Dear colleague,

The charge response of a defect level in a gate oxide between two metal electrodes follows from one generating functional, if that functional is defined on a time contour with two branches. I derive this first, and then the scaling of the response with level position, coupling, temperature, frequency, time and drive amplitude.

\section*{1. From the contour to the retarded response}

Let $H(t)=H_0+v(t)\,n$, where $n$ is the occupation operator of the level and $v$ an energy. Suppose a functional $A[v]$ of ordinary time gave $\delta A/\delta v(t)=\langle n(t)\rangle$. Then $\delta\langle n(t)\rangle/\delta v(t')$ would be a second derivative, symmetric in $t$ and $t'$. Causality makes it vanish for $t<t'$, and symmetry would make it vanish for $t>t'$ too. This is the causality paradox.

Now let a contour $C$ run from $t_0$ forward to a final time and back, with $v_+$ on the forward and $v_-$ on the backward branch, so that $\int_C d\tau=\int dt_+-\int dt_-$. With the initial density operator $\rho_0$, which is $|\Psi_0\rangle\langle\Psi_0|$ for a pure state, define
\begin{equation}
\tilde A[v]=i\hbar\ln \mathrm{Tr}\Big\{\rho_0\,T_C\exp\Big[-\frac{i}{\hbar}\int_C d\tau\,H(\tau)\Big]\Big\}.
\end{equation}
Contour derivatives taken at $v_+=v_-$, where the trace equals one, are
\begin{equation}
\frac{\delta\tilde A}{\delta v(1)}=\langle n(1)\rangle,\qquad
\chi_C(1,2)=\frac{\delta^2\tilde A}{\delta v(1)\,\delta v(2)}=-\frac{i}{\hbar}\langle T_C\,\Delta n(1)\Delta n(2)\rangle ,
\end{equation}
with $\Delta n=n-\langle n\rangle$. The kernel $\chi_C$ is symmetric in its contour arguments. A physical perturbation is equal on both branches. For $t$ on the forward branch it gives
\begin{equation}
\delta\langle n(t)\rangle=\int dt'\,\big[\chi^{++}(t,t')-\chi^{+-}(t,t')\big]\,\delta v(t').
\end{equation}
A backward time lies later on the contour than a forward one, so $\chi^{+-}(t,t')=-(i/\hbar)\langle\Delta n(t')\Delta n(t)\rangle$. For $t<t'$ the two terms cancel. For $t>t'$ they leave a commutator:
\begin{equation}
\chi^R(t,t')=-\frac{i}{\hbar}\,\theta(t-t')\,\langle[n(t),n(t')]\rangle .
\end{equation}

The branch difference is itself a scaling parameter. Put $v_\pm=\bar v\pm u/2$, where $\bar v$ and $u$ are perturbations. To second order,
\begin{equation}
\tilde A-\tilde A_0=\int\! n_0u+\iint u\,\chi^R\,\bar v-\frac{i}{2\hbar}\iint u\,K\,u,\qquad K=\tfrac12\langle\{\Delta n,\Delta n\}\rangle ,
\end{equation}
where $\tilde A_0$ is the unperturbed value and $n_0$ the unperturbed occupation. The term in $\bar v\bar v$ vanishes. The order linear in $u$ carries the causal response, and the quadratic order carries the fluctuations. One therefore differentiates with respect to $u$ before setting $u=0$.

\section*{2. The level and its dimensionless groups}

The model has one orbital without interaction or spin, at energy $\varepsilon$ from the common chemical potential of both electrodes. The electrodes are wide-band and give the level an energy-independent full width $\Gamma=\Gamma_L+\Gamma_R$. The unperturbed system is in equilibrium at temperature $T$, and $f$ is the Fermi function. Then
\begin{equation}
A(\omega)=\frac{\Gamma}{(\omega-\varepsilon)^2+\Gamma^2/4},\qquad \int\frac{d\omega}{2\pi}A(\omega)=1,
\end{equation}
where $\omega$ is an energy. Define $F(t)=\langle d^\dagger(0)d(t)\rangle$ and $a(t)=\langle\{d(t),d^\dagger(0)\}\rangle$. Wick's theorem gives $\langle\Delta n(t)\Delta n(0)\rangle=F^*(a-F)$. The real term $|F|^2$ drops out of the commutator. With $x=\omega-\varepsilon$,
\begin{equation}
\chi^R(t)=\frac{2}{\hbar}\theta(t)\,e^{-\Gamma t/2\hbar}\int\frac{dx}{2\pi}\,\frac{\Gamma f(\varepsilon+x)}{x^2+\Gamma^2/4}\,\sin\frac{xt}{\hbar}.
\end{equation}
For a drive $\propto e^{-i\Omega t}$ and $w=\hbar\Omega>0$, the time integral yields
\begin{equation}
\chi(w)=\int\frac{dx}{2\pi}\,\frac{\Gamma f(\varepsilon+x)}{x^2+\Gamma^2/4}\;\frac{2x}{x^2-(w+i\Gamma/2)^2}.
\end{equation}
Since $\chi(w)$ is an inverse energy,
\begin{equation}
\Gamma\chi=\Phi\Big(\frac{\varepsilon}{\Gamma},\frac{k_BT}{\Gamma},\frac{\hbar\Omega}{\Gamma}\Big).
\end{equation}
The ratio $\Gamma_L/\Gamma_R$ does not enter, because both electrodes share one $f$.

\section*{3. Static response: position, coupling, temperature}

At $w=0$ an integration by parts gives
\begin{equation}
\chi_0=-\int\frac{d\omega}{2\pi}\,A(\omega)\,[-f'(\omega)] .
\end{equation}

\textbf{Position.} At $T=0$, with $D=\varepsilon^2+\Gamma^2/4$,
\begin{equation}
\chi_0=-\frac{\Gamma}{2\pi D}\simeq
\begin{cases}
-\dfrac{2}{\pi\Gamma}\Big(1-\dfrac{4\varepsilon^2}{\Gamma^2}\Big), & |\varepsilon|\ll\Gamma,\\
-\dfrac{\Gamma}{2\pi\varepsilon^2}\Big(1-\dfrac{\Gamma^2}{4\varepsilon^2}\Big), & |\varepsilon|\gg\Gamma .
\end{cases}
\end{equation}
The leading terms meet at $|\varepsilon|=\Gamma/2$.

\textbf{Coupling.} At fixed $\varepsilon\neq0$ and $T=0$, $|\chi_0|$ rises linearly with small $\Gamma$ and falls as $1/\Gamma$ at large $\Gamma$. Its maximum $1/(2\pi|\varepsilon|)$ lies at $\Gamma=2|\varepsilon|$.

\textbf{Low temperature.} For $k_BT\ll\Gamma$ the Sommerfeld expansion gives
\begin{equation}
\chi_0\simeq-\frac{\Gamma}{2\pi D}\Big[1+\frac{\pi^2}{3}\,(k_BT)^2\,\frac{3\varepsilon^2-\Gamma^2/4}{D^2}\Big].
\end{equation}
Heating first weakens the response if $|\varepsilon|<\Gamma/(2\sqrt3)$ and strengthens it if $|\varepsilon|$ is larger.

\textbf{High temperature.} For $k_BT\gg\Gamma,|\varepsilon|$ write $-f'=[1-\tanh^2(\omega/2k_BT)]/(4k_BT)$. The first term gives $1/(4k_BT)$. In the second, the tail $A\simeq\Gamma/\omega^2$ sets the first order, and $\int_0^\infty dy\,\tanh^2y/y^2=14\zeta(3)/\pi^2$ leads to
\begin{equation}
\chi_0\simeq-\frac{1}{4k_BT}\Big[1-\frac{7\zeta(3)}{\pi^3}\,\frac{\Gamma}{k_BT}\Big].
\end{equation}
At $\varepsilon=0$ the two leading laws meet at $k_BT^*=\pi\Gamma/8$.

\section*{4. Frequency}

At $T=0$ partial fractions give, with $q=w(w+i\Gamma)$ and the principal logarithm,
\begin{equation}
\chi(w)=\frac{\Gamma}{2\pi q}\ln\Big(1-\frac{q}{D}\Big).
\end{equation}
For small $w$,
\begin{equation}
\chi(w)\simeq\chi_0\Big(1+\frac{i\Gamma w}{2D}\Big),\qquad \mathrm{Im}\,\chi\simeq-\pi w\,\chi_0^2 .
\end{equation}
For $w\gg\sqrt D$, with $\ell=\ln(w^2/D)$,
\begin{equation}
\chi(w)\simeq\frac{\Gamma}{2\pi w^2}\Big\{\ell-i\pi+\frac{\Gamma}{w}\big[i(1-\ell)-\pi\big]\Big\}.
\end{equation}
The expansion in $q/D$ converges for $|q|<D$. Setting $|q|=D$ defines the crossover
\begin{equation}
w^*=\Big[\tfrac12\Big(\sqrt{\Gamma^4+4D^2}-\Gamma^2\Big)\Big]^{1/2}.
\end{equation}
It equals $0.243\,\Gamma$ at $\varepsilon=0$ and tends to $|\varepsilon|$ for $|\varepsilon|\gg\Gamma$.

For $\Gamma,w\ll k_BT$ and $|\varepsilon|\lesssim k_BT$, expand $f(\varepsilon+x)\simeq f(\varepsilon)+xf'(\varepsilon)$. The constant cancels by oddness, and the linear term gives a relaxation law:
\begin{equation}
\chi(w)\simeq\frac{f'(\varepsilon)}{1-iw/\Gamma}\simeq
\begin{cases}
f'(\varepsilon)\,(1+iw/\Gamma), & w\ll\Gamma,\\
f'(\varepsilon)\,(i\Gamma/w)(1-i\Gamma/w), & w\gg\Gamma .
\end{cases}
\end{equation}
The crossover is now at $w=\Gamma$. The limits $w\to0$ and $\Gamma\to0$ do not commute: taking $w\to0$ first leaves $f'(\varepsilon)$, and taking $\Gamma\to0$ first leaves zero, because an uncoupled level keeps its charge.

A delay time joins both temperature regimes. Expanding $\chi(w)$ to first order as $\chi_0(1+i\Omega\tau)$ gives
\begin{equation}
\tau=\frac{\hbar}{2}\,\frac{\int d\omega\,A^2(-f')}{\int d\omega\,A\,(-f')}\;\to\;
\begin{cases}
\hbar\Gamma/(2D), & T\to0,\\
\hbar/\Gamma, & k_BT\gg\Gamma,|\varepsilon| .
\end{cases}
\end{equation}
On resonance, heating thus halves the delay, from $2\hbar/\Gamma$ to $\hbar/\Gamma$.

\section*{5. Time}

At $T=0$ and for $t\ll\hbar/\sqrt D$, splitting the energy integral between $\sqrt D$ and $\hbar/t$ gives
\begin{equation}
\chi^R(t)\simeq-\frac{\Gamma t}{\pi\hbar^2}\,e^{-\Gamma t/2\hbar}\Big[1-\gamma_E-\ln\frac{t\sqrt D}{\hbar}\Big],
\end{equation}
where $\gamma_E$ is Euler's constant. The exponential supplies the leading correction, $1-\Gamma t/2\hbar$. The response starts from zero with a logarithmically divergent slope, which comes from the unbounded band. For $t\gg\hbar/\sqrt D$, repeated integration by parts at the Fermi edge gives
\begin{equation}
\chi^R(t)\simeq-\frac{\Gamma}{\pi D\,t}\,e^{-\Gamma t/2\hbar}\Big[\cos\frac{\varepsilon t}{\hbar}+\frac{2\varepsilon\hbar}{Dt}\sin\frac{\varepsilon t}{\hbar}\Big].
\end{equation}
The crossover time is $t^*=\hbar/\sqrt D$.

\section*{6. Amplitude}

The static occupation at $T=0$ is $\langle n\rangle=\frac12-\frac1\pi\arctan(2\varepsilon/\Gamma)$. A static shift $\delta v$ of the level therefore produces
\begin{equation}
\delta\langle n\rangle=\chi_0\,\delta v\Big[1-\frac{\varepsilon\,\delta v}{D}+\dots\Big].
\end{equation}
Off resonance, the linear and quadratic terms become equal in size at $|\delta v|=D/|\varepsilon|$. At $\varepsilon=0$ the leading correction factor is $1-4\delta v^2/(3\Gamma^2)$.

\section*{7. Numbers for the oxide level}

I take an assumed width $\Gamma=4$ meV and an assumed level energy $\varepsilon=3$ meV. All values below belong to this model. The zero-temperature crossovers are $w^*=2.70$ meV, or $\Omega^*=4.09$ ps$^{-1}$, and $t^*=0.183$ ps. The temperature scale $\pi\Gamma/8k_B$, defined on resonance, is $18.2$ K. The full thermal integrals and the limiting laws with their first corrections give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & $4$ K & $300$ K\\
\hline
$k_BT/\Gamma$ & $0.0862$ & $6.46$\\
$|\chi_0|$, integral (eV$^{-1}$) & $51.6$ & $9.25$\\
$|\chi_0|$, limiting law (eV$^{-1}$) & $51.6$ & $9.26$\\
delay $\tau$ (ps) & $0.117$ & $0.171$\\
\hline
\end{tabular}
\end{center}

The low-temperature law serves the first column and the high-temperature law the second. In both columns law and integral agree within one percent.

The plot below shows both parts of the zero-temperature response $\chi(w)$ against the drive energy, for $\Gamma=4$ meV and $\varepsilon=3$ meV. At small $w$ the in-phase part stays close to its static value while the dissipative part grows from zero. The dissipative part peaks above the crossover $w^*$, and at still higher $w$ the in-phase part changes sign.

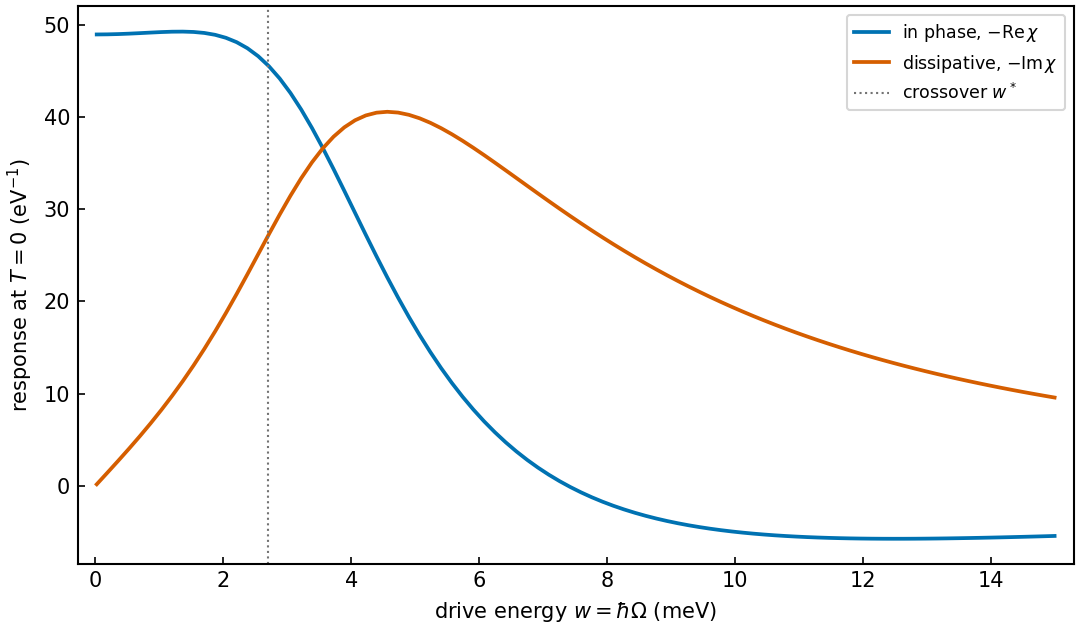

At an angular drive frequency of $0.5$ ps$^{-1}$, which lies below $\Omega^*$, the first-order phase lag $\Omega\tau$ is $0.0583$ rad at $4$ K and $0.0856$ rad at $300$ K. A static upward shift of $0.5$ meV at $4$ K lowers the occupation by $0.0258$ in linear response. The quadratic term at $T=0$ reduces the size of such a change by the fraction $\varepsilon\,\delta v/D=0.115$.

To separate $\Gamma$ from $\varepsilon$ within this model, measure the delay in both temperature limits. The hot limit gives $\Gamma=\hbar/\tau_{\rm hot}$. The cold limit then gives $D=\hbar\Gamma/(2\tau_{\rm cold})$, and hence $|\varepsilon|=\sqrt{D-\Gamma^2/4}$.